# Thickness balance of a SiGe/Si:C superlattice

## Model

- A period holds SiGe (layer 1) and Si:C (layer 2), both coherent and laterally uniform. The Si substrate is (001). Everything is held flat, so bending is excluded.
- Relaxed in-plane lattice parameters are $a_1>a_s>a_2$. Define the positive misfits $f=a_1/a_s-1$ and $g=1-a_2/a_s$.
- Force per width, tension positive: $T_i=M_ih_i(a-a_i)/a_i$, with constant $M_i,h_i$.
- A stress-free surface gives $M=C_{11}+C_{12}-2C_{12}^2/C_{11}$ for cubic (001) layers.

To first order in misfit, $T_i=M_ih_i(a-a_i)/a_s$. Zero total force on a free-standing film and zero film force at $a=a_s$ then require, respectively,

$$a_{\rm free}=\frac{\sum M_ih_ia_i}{\sum M_ih_i},\qquad \sum M_ih_i(a_i-a_s)=0.$$

## Dimensional analysis

Moduli and thicknesses enter as products $K_i=M_ih_i$. Common factors in all $K_i$, or in all lattice parameters, cancel. With $r=K_2/K_1$,

$$\phi\equiv\frac{a_{\rm free}}{a_s}-1=\frac{f-rg}{1+r}=f-(f+g)\frac{r}{1+r}.$$

The number of periods $N$ cancels. Balance: $r_*=f/g$, or $h_2^*=h_1M_1f/(M_2g)$.

A substrate of thickness $H$ adds $K_s=M_sH$ and one group, $\chi=NK_1(1+r)/K_s$. Force balance for $x=a/a_s-1$,

$$K_sx+NK_1[(x-f)+r(x+g)]=0,$$

gives $x=\phi\chi/(1+\chi)$.

## Regimes

| Parameter | Small | Large | Crossover |
|---|---|---|---|
| $r$ | $\phi\simeq f-(f+g)r$ | $\phi\simeq-g+(f+g)/r$ | $r=1$: equal weights |
| $f/g$, fixed $r$ | $\phi=-rg/(1+r)$, correction $+f/(1+r)$ | $\phi=f/(1+r)$, correction $-rg/(1+r)$ | $f/g=r$: $\phi=0$ |
| $\chi$ | $x\simeq\phi(\chi-\chi^2)$ | $x\simeq\phi(1-1/\chi)$ | $\chi=1$: $x=\phi/2$ |

**Periods.** For $\chi\to0$ the film force is $T=-NK_1(f-rg)$. Its magnitude equals that of one SiGe layer, $K_1f$, at $N_c=1/|1-r/r_*|$. Below $N_c$ the single layer carries more force; above it the accumulated imbalance does.

**Misfit.** Keeping $a_i$ in the denominators and expanding to second order,

$$\frac{a_{\rm free}}{a_s}-1\simeq\phi-V,\qquad V=\frac{r(f+g)^2}{(1+r)^2}.$$

The linear term leads for $|\phi|>V$, the quadratic one for $|\phi|<V$; they cross at $|f-rg|=r(f+g)^2/(1+r)$. Zero force at $a=a_s$ now gives

$$r_0=\frac fg\,\frac{1-g}{1+f}\simeq r_*[1-(f+g)].$$

## Numbers

Given: $N=$ 10, $h_1=$ 10 nm, $h_2=$ 12 nm, $H=$ 0.7 mm. Assumed: $M_1=$ 170 GPa, $M_2=$ 185 GPa, $f=$ 0.008, $g=$ 0.005. Compiled Si elastic constants (Oses 2018) give $M_s=$ 180 GPa.

| Quantity | Model value |
|---|---|
| $r$; $r_*$ | 1.31; 1.60 |
| $\phi$; $V$ | 6.38 × 10⁻⁴; 4.15 × 10⁻⁵ |
| $T$ for $\chi\to0$ | −25 N/m |
| $N_c$ | 5.44 |
| $\chi$ | 3.11 × 10⁻⁴ |
| $H$ at $\chi=1$ | 218 nm |
| $h_2$ at balance, first order | 14.7 nm |
| $h_2$ at balance, from $r_0$ | 14.5 nm |

The stack is net compressive. Since $N>N_c$, its accumulated force exceeds that of one SiGe layer. Thickening each Si:C layer to the last tabulated value cancels the force of every complete period, whatever $N$.

Which Si:C thickness cancels the film force, and does it depend on the number of periods? The force at $a=a_s$, with $a_i$ kept in the denominators, is plotted against $h_2$ for three values of $N$, at fixed $h_1=$ 10 nm and the moduli and misfits assumed above. More periods make the line steeper, but all lines cross zero at $h_2=$ 14.5 nm, with net compression below this thickness and net tension above it.

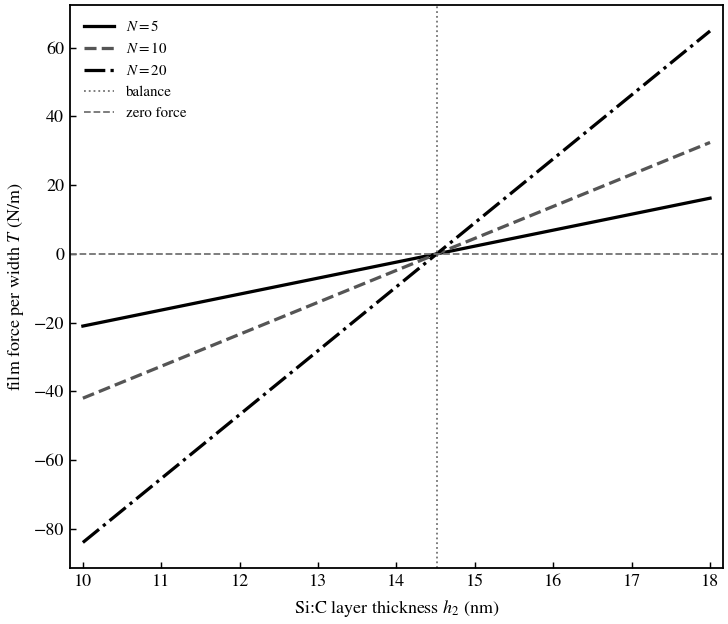

